# Anisotropic adiabatic expansion of a Gaussian plume

**Conventions.** The target surface is the plane $z=0$ and the vapour fills $z\ge 0$. The axis $x$ runs along the line focus, $y$ across it, and $z$ along the target normal. The widths $X(t),Y(t),Z(t)$ are standard-deviation parameters: the density falls by the factor $e^{-1/2}$ at a distance of one width along an axis. A prime on a width or on the temperature is a time derivative.

**Premises.** The vapour is a perfect gas of $N$ particles of mass $m$ with constant heat-capacity ratio $\gamma>1$. It expands into vacuum without viscosity, heat conduction, radiation or reactions. The target is an impermeable wall that exchanges no heat with the gas and lets it slip. At $t=0$ the gas is at rest with uniform temperature $T_0$ and widths $X_0,Y_0,Z_0$.

## Problem 1. Density and flow

Take the density

$$n=\frac{2N}{(2\pi)^{3/2}XYZ}\exp\left(-\frac{x^2}{2X^2}-\frac{y^2}{2Y^2}-\frac{z^2}{2Z^2}\right),\qquad z\ge0 .$$

Show that it contains $N$ particles, and that the velocity field $\mathbf v=(xX'/X,\;yY'/Y,\;zZ'/Z)$ conserves them.

**Solution.** The integrals over $x$ and $y$ give $\sqrt{2\pi}\,X$ and $\sqrt{2\pi}\,Y$. The integral over the half line $z\ge0$ gives $\sqrt{2\pi}\,Z/2$. Their product cancels the prefactor and leaves $N$.

For the continuity equation, differentiate $\ln n$:

$$\frac{\partial \ln n}{\partial t}=-\frac{X'}{X}-\frac{Y'}{Y}-\frac{Z'}{Z}+\frac{x^2X'}{X^3}+\frac{y^2Y'}{Y^3}+\frac{z^2Z'}{Z^3},$$

$$\mathbf v\cdot\nabla\ln n=-\frac{x^2X'}{X^3}-\frac{y^2Y'}{Y^3}-\frac{z^2Z'}{Z^3},\qquad \nabla\cdot\mathbf v=\frac{X'}{X}+\frac{Y'}{Y}+\frac{Z'}{Z}.$$

The three expressions add to zero, which is the continuity equation divided by $n$. At $z=0$ the normal velocity vanishes, so no particle crosses the target surface.

## Problem 2. Temperature

Show that the temperature stays uniform, and express it through the widths.

**Solution.** For a perfect gas without heat exchange, the first law along the flow reads

$$\frac{\partial T}{\partial t}+\mathbf v\cdot\nabla T=-(\gamma-1)\,T\,\nabla\cdot\mathbf v .$$

The divergence found in Problem 1 does not depend on position. A uniform $T(t)$ therefore solves the equation, with

$$\frac{T'}{T}=-(\gamma-1)\frac{d}{dt}\ln(XYZ).$$

Integration from $t=0$ gives

$$T=T_0\left(\frac{X_0Y_0Z_0}{XYZ}\right)^{\gamma-1}.$$

## Problem 3. Equations for the widths

Use the momentum equation to find the equations of motion of $X,Y,Z$.

**Solution.** The pressure is $p=nkT$. Since $T$ is uniform, the pressure force per unit mass along $x$ is

$$-\frac{1}{mn}\frac{\partial p}{\partial x}=-\frac{kT}{m}\frac{\partial\ln n}{\partial x}=\frac{kT}{m}\frac{x}{X^2}.$$

The acceleration of a gas element along $x$ is

$$\frac{\partial v_x}{\partial t}+v_x\frac{\partial v_x}{\partial x}=x\left(\frac{X''}{X}-\frac{X'^2}{X^2}\right)+x\frac{X'^2}{X^2}=x\frac{X''}{X}.$$

Both sides are proportional to $x$, so one equation for $X$ satisfies the momentum equation at every point. The other axes follow in the same way. With $\theta=kT/m$ and $\theta_0=kT_0/m$,

$$\boxed{XX''=YY''=ZZ''=\theta=\frac{kT_0}{m}\left(\frac{X_0Y_0Z_0}{XYZ}\right)^{\gamma-1}}$$

The initial conditions are $X'=Y'=Z'=0$ at $t=0$.

## Problem 4. Energy and final speeds

Find the energy integral, and show that the three width speeds tend to finite limits.

**Solution.** Multiply $X''=\theta/X$ by $X'$ and add the corresponding expressions for $Y$ and $Z$:

$$\frac{d}{dt}\,\frac{X'^2+Y'^2+Z'^2}{2}=\theta\,\frac{d}{dt}\ln(XYZ)=-\frac{\theta'}{\gamma-1}.$$

The last step uses Problem 2. Integration from rest gives

$$\frac{X'^2+Y'^2+Z'^2}{2}+\frac{\theta}{\gamma-1}=\frac{\theta_0}{\gamma-1}.$$

Each second derivative is positive, so each speed rises from zero. The energy integral bounds it from above, so it has a finite, positive limit. The widths then grow without bound and $\theta\to0$. The limits $X'_\infty,Y'_\infty,Z'_\infty$ obey

$$X_\infty'^2+Y_\infty'^2+Z_\infty'^2=\frac{2}{\gamma-1}\frac{kT_0}{m}.$$

Since $\langle x^2\rangle=X^2$, and likewise for $y$ and $z$, the mean kinetic energy of the flow along $z$ is $\tfrac12mZ'^2$ per particle.

## Problem 5. The shortest axis becomes the fastest

Let $Z_0<X_0$. Prove that $Z'>X'$ for all $t>0$ and that $Z'_\infty>X'_\infty$.

**Solution.** Define the stretches $a=X/X_0$ and $c=Z/Z_0$, and their ratio $r=c/a$, with $r(0)=1$. From $Z'Z''=\theta Z'/Z$ and the same relation for $X$,

$$\frac{d}{dt}\,\frac{Z'^2-X'^2}{2}=\theta\,\frac{d\ln r}{dt}.$$

Integration by parts gives

$$\frac{Z'^2-X'^2}{2}=\theta\ln r+\int_0^t(-\theta')\ln r\;dt_1 .\qquad(*)$$

Here $-\theta'>0$ for $t>0$, because all widths grow.

At the start $c''=\theta_0/Z_0^2$ exceeds $a''=\theta_0/X_0^2$, so $r>1$ just after $t=0$. Suppose $r$ first returned to 1 at some later time. At that time $c=a$ and $c'\le a'$. In $(*)$ the first term would vanish and the integral would be positive, so $Z'>X'$. This means $Z_0c'>X_0a'$, hence

$$c'>\frac{X_0}{Z_0}\,a'>a',$$

which is a contradiction. Therefore $r>1$ for all $t>0$, and $(*)$ gives $Z'>X'$.

The integral in $(*)$ is positive and grows with time, so the inequality remains strict in the limit. The argument applies to any pair of axes. For $Z_0<Y_0<X_0$ the final order is

$$Z'_\infty>Y'_\infty>X'_\infty .$$

## Problem 6. A monatomic plume on a finite interval

For $\gamma=5/3$, reduce the problem to an integration over a finite interval whose end point gives the final speeds.

**Solution.** Let $S=X^2+Y^2+Z^2$. The width equations and the energy integral give

$$\tfrac12S''=X'^2+Y'^2+Z'^2+3\theta=3(\theta_0-\theta)+3\theta=3\theta_0 .$$

With $R_0^2=X_0^2+Y_0^2+Z_0^2$ and $u_0=\sqrt{3\theta_0}$, integration from rest gives $S=R_0^2+u_0^2t^2$.

Replace time by the angle $\varphi$, with $\tan\varphi=u_0t/R_0$, and write

$$(X,Y,Z)=\frac{R_0}{\cos\varphi}\,(\xi,\eta,\zeta),\qquad \xi^2+\eta^2+\zeta^2=1 .$$

With $s=\tan\varphi$ and $\rho=\sqrt{1+s^2}=1/\cos\varphi$, one has $d\varphi/ds=1/\rho^2$ and $d^2\rho/ds^2=1/\rho^3$. The terms in $d\xi/d\varphi$ cancel in the second derivative:

$$\frac{d^2(\rho\xi)}{ds^2}=\frac{1}{\rho^3}\left(\frac{d^2\xi}{d\varphi^2}+\xi\right).$$

The width equation divided by $u_0^2$ has the right-hand side $\tfrac13(\xi_0\eta_0\zeta_0/\xi\eta\zeta)^{2/3}/(\rho^3\xi)$. The powers of $\rho$ cancel, so

$$\frac{d^2\xi}{d\varphi^2}=-\xi+\frac{1}{3\xi}\left(\frac{\xi_0\eta_0\zeta_0}{\xi\eta\zeta}\right)^{2/3},$$

and likewise for $\eta$ and $\zeta$. The initial values are $\xi_0=X_0/R_0$, $\eta_0=Y_0/R_0$, $\zeta_0=Z_0/R_0$, with zero first derivatives.

The speed is $X'=u_0(\xi\sin\varphi+\cos\varphi\,d\xi/d\varphi)$. Infinite time corresponds to $\varphi=\pi/2$, where

$$(X'_\infty,Y'_\infty,Z'_\infty)=u_0\,(\xi,\eta,\zeta)\big|_{\varphi=\pi/2}.$$

## Problem 7. Silicon plume from a line focus

A model plume consists of neutral silicon atoms of mass 28.085 amu, with $\gamma=5/3$. Its assumed initial temperature is 6000 K. Its assumed initial widths are $X_0=$ 1 mm along the line, $Y_0=$ 0.2 mm across it, and $Z_0=$ 0.1 mm along the normal. Find the final width speeds and describe the change of shape.

**Solution.** The scales of the motion are

- $R_0=$ 1.02 mm,
- $u_0=\sqrt{3kT_0/m}=$ 2310 m/s,
- $R_0/u_0=$ 444 ns.

Integrate the equations of Problem 6 by central differences with step $h$. Writing $f$ for the right-hand side of the equation for $\xi$,

$$\xi_1=\xi_0+\tfrac12h^2f_0,\qquad \xi_{j+1}=2\xi_j-\xi_{j-1}+h^2f_j ,$$

with the same rule for $\eta$ and $\zeta$. The interval from 0 to $\pi/2$ is divided once into 20 and once into 40 steps. The leading error is proportional to $h^2$, so the combination $(4\xi_{\rm fine}-\xi_{\rm coarse})/3$ removes it.

The table gives the widths at $t=R_0/u_0$, which is $\varphi=\pi/4$, and the final speeds.

| Axis | Initial width (mm) | Width at $t=R_0/u_0$ (mm) | Final width speed (m/s) |
|---|---|---|---|
| $x$, along the line | 1 | 1.09 | 407 |
| $y$, across the line | 0.2 | 0.600 | 1300 |
| $z$, along the normal | 0.1 | 0.737 | 1860 |

As a check, the computed sum $\xi^2+\eta^2+\zeta^2$ at $\varphi=\pi/2$ is 1.0001. The equations require 1, and the integration did not impose this condition.

At $t=R_0/u_0$ the normal width has overtaken the width across the line, but it is still smaller than the width along the line. At late times the widths grow in proportion to their final speeds. The ratio $Z/X$ thus changes from 0.100 at the start to the limit 4.57, and $Z/Y$ changes from 0.500 to 1.43.

The initial thermal energy per atom, $\tfrac32kT_0=$ 0.776 eV, ends as directed motion. The normal direction receives 65.0 % of it, the direction across the line 31.9 %, and the direction along the line 3.11 %. The width parameter therefore ends largest along the target normal, where it was initially smallest, and smallest along the line focus, where it was initially largest.

This reversal of the order of the widths is plotted against time for the silicon plume with $T_0=$ 6000 K and initial widths of 1 mm, 0.2 mm and 0.1 mm along $x$, $y$ and $z$. The curves come from the integration with 40 steps, with $\xi,\eta,\zeta$ interpolated linearly in $\varphi$. The normal width $Z$ overtakes $Y$ before $t=R_0/u_0$ and $X$ after it, and last $Y$ also overtakes $X$.

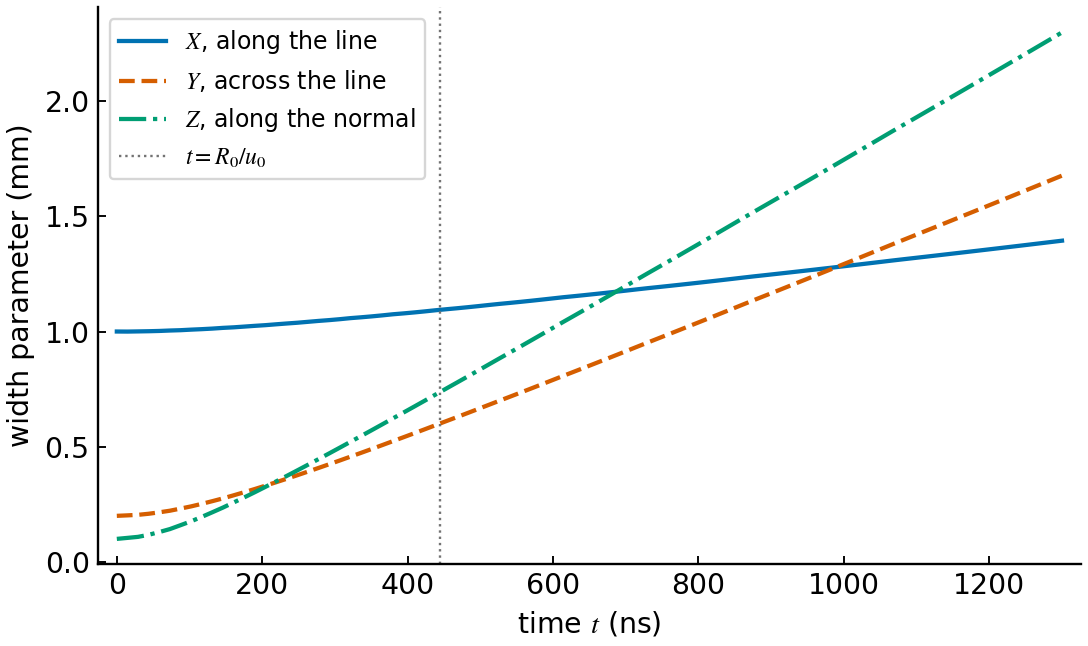

